\textbf{Question.} In a hydrogenic ion of nuclear charge $Z$, the Pauli Hamiltonian adds a mass--velocity, a Darwin and a spin--orbit term to the Schr\"odinger Hamiltonian. Each expectation value depends on $l$, but the sum is quoted as
\begin{equation}
\Delta E=-\frac{Z^4\alpha^2}{2n^3}\left[\frac{1}{j+\frac12}-\frac{3}{4n}\right],
\label{eq:goal}
\end{equation}
with no $l$ in it. How does $l$ drop out? I would like two derivations that do not lean on each other, and the $2p_{3/2}-2p_{1/2}$ splitting of hydrogen that follows.

\bigskip
\textbf{Answer.} I use Hartree atomic units, so $c=1/\alpha$, with a fixed point nucleus and $V=-Z/r$. The unperturbed energy is $E_0=-Z^2/(2n^2)$. Route A averages the three Pauli terms. Route B solves the Dirac equation, expands its energy, and then shows by elimination of the small component that the $\alpha^2$ coefficient is the Pauli sum.

\section*{Route A: expectation values}

The perturbation is
\begin{equation}
H'=-\frac{\alpha^2}{8}p^4+\frac{\alpha^2}{8}\nabla^2V+\frac{\alpha^2}{4}\,\boldsymbol\sigma\cdot(\nabla V\times\mathbf p).
\label{eq:pauli}
\end{equation}
With $\nabla^2V=4\pi Z\,\delta(\mathbf r)$, $\nabla V=Z\mathbf r/r^3$ and $\mathbf S=\boldsymbol\sigma/2$, the last two terms are $\frac{\pi Z\alpha^2}{2}\delta(\mathbf r)$ and $\frac{Z\alpha^2}{2r^3}\mathbf L\cdot\mathbf S$. All three terms commute with $L^2$, $J^2$ and $J_z$, so $H'$ is diagonal in the states $|nljm\rangle$ of a level, and first order needs only diagonal elements.

\textbf{Radial averages.} The reduced radial function $u=rR$, normalised to $\int_0^\infty u^2\,dr=1$, obeys
\begin{equation}
-\tfrac12u''+Wu=E_0u,\qquad W=\frac{l(l+1)}{2r^2}-\frac Zr .
\label{eq:radial}
\end{equation}
Put $u=r^{l+1}e^{-qr}\sum_m c_mr^m$ with $E_0=-q^2/2$. Then
\begin{equation}
(m+1)(m+2l+2)\,c_{m+1}=2\left[q(m+l+1)-Z\right]c_m .
\end{equation}
An unending series grows as $e^{2qr}$ up to powers of $r$, so a bound state needs a last index $n_r$. This gives $q=Z/(n_r+l+1)$, also for real $l>-\frac12$, and hence
\begin{equation}
E_0=-\frac{Z^2}{2(n_r+l+1)^2},\qquad n=n_r+l+1 .
\end{equation}
The Hellmann--Feynman theorem, applied to $Z$ and to $l$ at fixed $n_r$, yields
\begin{equation}
\left\langle\frac1r\right\rangle=\frac{Z}{n^2},\qquad
\left\langle\frac1{r^2}\right\rangle=\frac{Z^2}{n^3(l+\frac12)} .
\label{eq:r2}
\end{equation}
Next, multiply \eqref{eq:radial} by $2u'$ and integrate by parts. Since $Wu^2$ vanishes at both ends,
\begin{equation}
\tfrac12u'(0)^2=\langle W'\rangle=Z\left\langle\frac1{r^2}\right\rangle-l(l+1)\left\langle\frac1{r^3}\right\rangle ,
\end{equation}
where the last term is absent for $l=0$. For $l>0$, $u'(0)=0$. For $l=0$, $|\phi_0(0)|^2=u'(0)^2/(4\pi)$. Therefore
\begin{equation}
\left\langle\frac1{r^3}\right\rangle=\frac{Z^3}{n^3l(l+\frac12)(l+1)}\ (l>0),\qquad
|\phi_0(0)|^2=\frac{Z^3}{\pi n^3}\ (l=0).
\label{eq:r3}
\end{equation}

\textbf{Mass--velocity.} Because $p^2\phi_0=2(E_0-V)\phi_0$,
\begin{equation}
-\frac{\alpha^2}{8}\langle p^4\rangle=-\frac{\alpha^2}{2}\left\langle\left(E_0+\frac Zr\right)^2\right\rangle
=-\frac{Z^4\alpha^2}{2n^3}\left[\frac1{l+\frac12}-\frac3{4n}\right].
\label{eq:mv}
\end{equation}
The term $-3/(4n)$ comes from $E_0^2+2E_0Z\langle 1/r\rangle=-3Z^4/(4n^4)$.

\textbf{Darwin.} For $l=0$ the shift is $+Z^4\alpha^2/(2n^3)$. For $l>0$ it is zero, since $\phi_0(0)=0$.

\textbf{Spin--orbit.} For $l>0$, $\mathbf L\cdot\mathbf S$ equals $l/2$ when $j=l+\frac12$ and $-(l+1)/2$ when $j=l-\frac12$. With \eqref{eq:r3} the shifts are
\begin{equation}
\frac{Z^4\alpha^2}{2n^3}\,\frac{1}{2(l+\frac12)(l+1)}\quad\text{and}\quad
-\frac{Z^4\alpha^2}{2n^3}\,\frac{1}{2l(l+\frac12)} .
\end{equation}

\textbf{Sum.} In the bracket of \eqref{eq:mv}, $1/(l+\frac12)$ is replaced by
\begin{align}
j=l+\tfrac12:&\quad \frac1{l+\frac12}-\frac1{2(l+\frac12)(l+1)}=\frac1{l+1}=\frac1{j+\frac12},\\
j=l-\tfrac12:&\quad \frac1{l+\frac12}+\frac1{2l(l+\frac12)}=\frac1l=\frac1{j+\frac12}.
\end{align}
For $l=0$ the Darwin term turns $2$ into $2-1=1$, which is again $1/(j+\frac12)$. This is \eqref{eq:goal} in every case.

\section*{Route B: the Dirac energy}

\textbf{Radial equations.} Let $\varepsilon=c^2+E$ be the energy including the rest energy, $a=Z\alpha$ and $k=j+\frac12$. Let $\kappa$ be the eigenvalue of $-(\boldsymbol\sigma\cdot\mathbf L+1)$ on the large component, so that $\kappa=-(l+1)$ for $j=l+\frac12$, $\kappa=l$ for $j=l-\frac12$, and $|\kappa|=k$. With spin-angle functions obeying $\sigma_r\Omega_\kappa=-\Omega_{-\kappa}$, write the large and small components as $\phi=P\,\Omega_\kappa/r$ and $\chi=iQ\,\Omega_{-\kappa}/r$. The Dirac equation becomes
\begin{equation}
P'+\frac{\kappa}{r}P=\left(A+\frac ar\right)Q,\qquad
Q'-\frac{\kappa}{r}Q=\left(B-\frac ar\right)P,
\label{eq:dirac}
\end{equation}
with $A=\alpha(c^2+\varepsilon)$ and $B=\alpha(c^2-\varepsilon)$.

\textbf{Series.} At large $r$ a bound state decays as $e^{-\lambda r}$, up to powers of $r$, with $\lambda=\sqrt{AB}$. Put $P=r^se^{-\lambda r}\sum_m p_mr^m$ and $Q=r^se^{-\lambda r}\sum_m q_mr^m$. Then
\begin{align}
(m+s+\kappa)p_m-a\,q_m&=\lambda p_{m-1}+A\,q_{m-1},\label{eq:rec1}\\
(m+s-\kappa)q_m+a\,p_m&=\lambda q_{m-1}+B\,p_{m-1}.\label{eq:rec2}
\end{align}
At $m=0$ the right sides vanish, and a non-zero solution requires $s^2=k^2-a^2$. The positive root is the one regular at the origin; I take $a<1$, so that it is real.

Now multiply \eqref{eq:rec1} by $\lambda$ and \eqref{eq:rec2} by $A$. Since $\lambda^2=AB$, the right sides coincide, so
\begin{equation}
\lambda\left[(m+s+\kappa)p_m-a\,q_m\right]=A\left[(m+s-\kappa)q_m+a\,p_m\right].
\label{eq:comb}
\end{equation}
For large $m$ this gives $\lambda p_m\approx Aq_m$, and the recursion then multiplies the coefficients by $2\lambda/m$ at each step. An unending series therefore outgrows $e^{-\lambda r}$, and a bound state needs a last index $n_r$. Ending there requires $\lambda p_{n_r}+Aq_{n_r}=0$. Inserting this in \eqref{eq:comb} gives $2\lambda(n_r+s)=a(A-B)=2a\alpha\varepsilon$. With $\lambda=\alpha\sqrt{c^4-\varepsilon^2}$ and $\varepsilon>0$,
\begin{equation}
\varepsilon=c^2\left[1+\frac{a^2}{(n_r+s)^2}\right]^{-1/2}.
\label{eq:sommerfeld}
\end{equation}

\textbf{Which states occur.} For $n_r\ge1$ the factor $A(m+s-\kappa)+a\lambda$ of $q_m$ in \eqref{eq:comb} is positive at $m=n_r$, because $a<1$ implies $s>k-1$. The ratio $q_m/p_m$ is then unique and the series does end, for both signs of $\kappa$. For $n_r=0$, \eqref{eq:rec1} and the ending condition give $s+\kappa=-a\lambda/A<0$, so $\kappa=-k$. As $\alpha\to0$, $E\to-Z^2/[2(n_r+k)^2]$, which identifies $n=n_r+k$. The energy depends on $k$ and not on the sign of $\kappa$; this is the degeneracy in $l$.

\textbf{Expansion.} With $N=n-k+s=n-a^2/(2k)+O(a^4)$,
\begin{align}
E&=-\frac{Z^2}{2N^2}+\frac{3Z^4\alpha^2}{8N^4}+O(\alpha^4)\\
&=-\frac{Z^2}{2n^2}-\frac{Z^4\alpha^2}{2n^3}\left[\frac1k-\frac3{4n}\right]+O(\alpha^4).
\label{eq:expand}
\end{align}

\textbf{Why this coefficient is the Pauli sum.} Eliminating $\chi=c\,\boldsymbol\sigma\cdot\mathbf p\,\phi/(2c^2+E-V)$ gives
\begin{equation}
(E-V)\phi=\boldsymbol\sigma\cdot\mathbf p\;g\;\boldsymbol\sigma\cdot\mathbf p\,\phi,\qquad g=\frac{c^2}{2c^2+E-V}.
\end{equation}
The Schr\"odinger state with the same $n$, $\kappa$ and $m$ obeys the same equation with $E_0$ and $g=\frac12$. Project the first equation on $\phi_0$, the second on $\phi$, and subtract:
\begin{equation}
(E-E_0)\langle\phi_0|\phi\rangle=\frac{\alpha^2}{4}\left\langle\boldsymbol\sigma\cdot\mathbf p\,\phi_0\left|\frac{V-E}{1+\alpha^2(E-V)/2}\right|\boldsymbol\sigma\cdot\mathbf p\,\phi\right\rangle .
\end{equation}
If $\phi\to\phi_0$ as $\alpha\to0$, strongly enough to take the limit inside the integral, the leading shift is
\begin{equation}
\Delta E=\frac{\alpha^2}{4}\left\langle\boldsymbol\sigma\cdot\mathbf p\,(V-E_0)\,\boldsymbol\sigma\cdot\mathbf p\right\rangle .
\label{eq:dpt}
\end{equation}
The double commutator $[\boldsymbol\sigma\cdot\mathbf p,[V,\boldsymbol\sigma\cdot\mathbf p]]=\nabla^2V+2\boldsymbol\sigma\cdot(\nabla V\times\mathbf p)$ gives
\begin{equation}
\boldsymbol\sigma\cdot\mathbf p\,V\,\boldsymbol\sigma\cdot\mathbf p=\tfrac12(p^2V+Vp^2)+\tfrac12\nabla^2V+\boldsymbol\sigma\cdot(\nabla V\times\mathbf p).
\end{equation}
On $\phi_0$, the first term together with $-E_0p^2$ averages to $-2\langle(E_0-V)^2\rangle=-\frac12\langle p^4\rangle$. Equation \eqref{eq:dpt} is thus $\langle H'\rangle$ with $H'$ from \eqref{eq:pauli}, and \eqref{eq:expand} supplies its value.

\section*{The doublet splitting}

Subtracting \eqref{eq:goal} at $j=l-\frac12$ from \eqref{eq:goal} at $j=l+\frac12$ gives, for $l>0$,
\begin{equation}
\delta E=\frac{Z^4\alpha^2}{2n^3}\left[\frac1l-\frac1{l+1}\right]=\frac{Z^4\alpha^2}{2n^3\,l(l+1)} .
\end{equation}
For hydrogen $2p$ this is $\alpha^2/32$ hartree, or 10.9~GHz after division by $h$. The separate shifts of the $n=2$ levels, in GHz, are:

\begin{center}
\begin{tabular}{lcccc}
level & mass--velocity & Darwin & spin--orbit & sum\\
\hline
$2s_{1/2}$ & −35.6 & 21.9 & 0 & −13.7\\
$2p_{1/2}$ & −6.39 & 0 & −7.30 & −13.7\\
$2p_{3/2}$ & −6.39 & 0 & 3.65 & −2.74
\end{tabular}
\end{center}

The two $j=\frac12$ levels have different contributions and equal sums.

The Dirac splitting rises increasingly above the first-order one as the nuclear charge grows. The curves show the $2p_{3/2}-2p_{1/2}$ splitting of hydrogenic ions against $Z$, once from the full energy \eqref{eq:sommerfeld} and once from \eqref{eq:goal}, both for a fixed point nucleus.

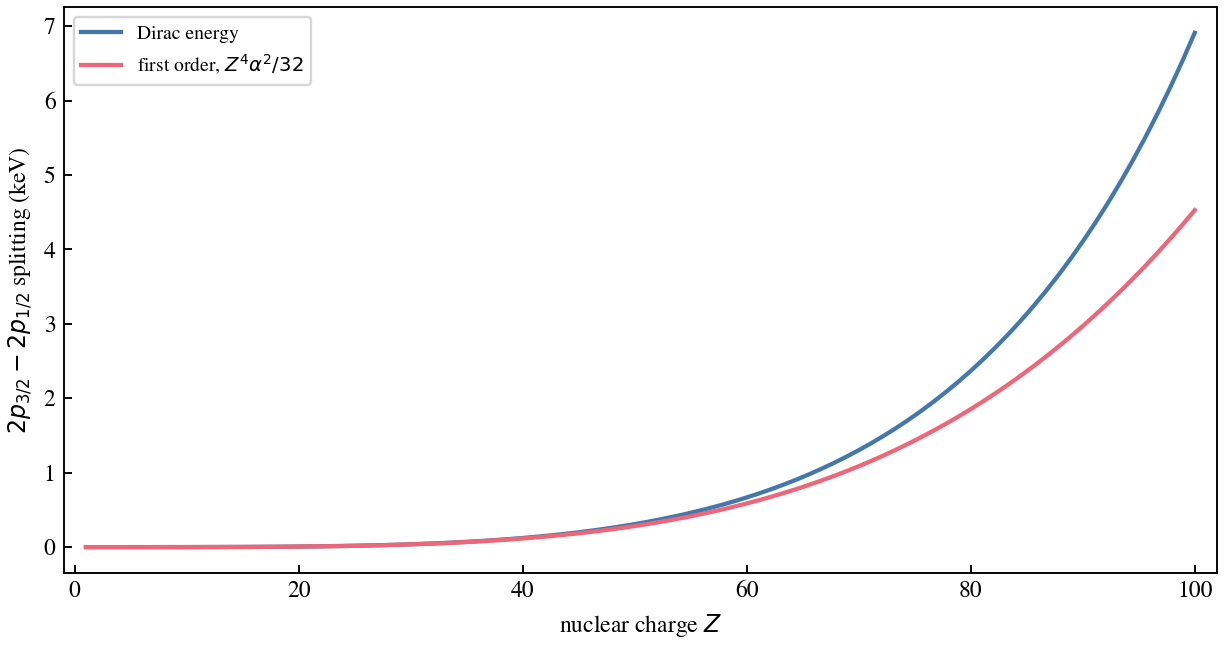

\section*{What each route assumes}

\textbf{Both routes} take one electron in the Coulomb potential of a fixed point nucleus, without external fields, nuclear spin or a quantised radiation field.

\textbf{Route A} takes the Pauli Hamiltonian \eqref{eq:pauli} as given and treats it in first order on Schr\"odinger states. It needs the Hellmann--Feynman theorem with $l$ as a real parameter. It uses no Dirac wave function.

\textbf{Route B} takes the Dirac equation as given, with $Z\alpha<1$ and the solution regular at the origin. The energy \eqref{eq:sommerfeld} needs no perturbation theory, and \eqref{eq:expand} is its expansion at fixed $Z$. Identifying the coefficient with the Pauli sum needs the convergence $\phi\to\phi_0$ stated before \eqref{eq:dpt}. None of the radial averages \eqref{eq:r2} and \eqref{eq:r3} enters.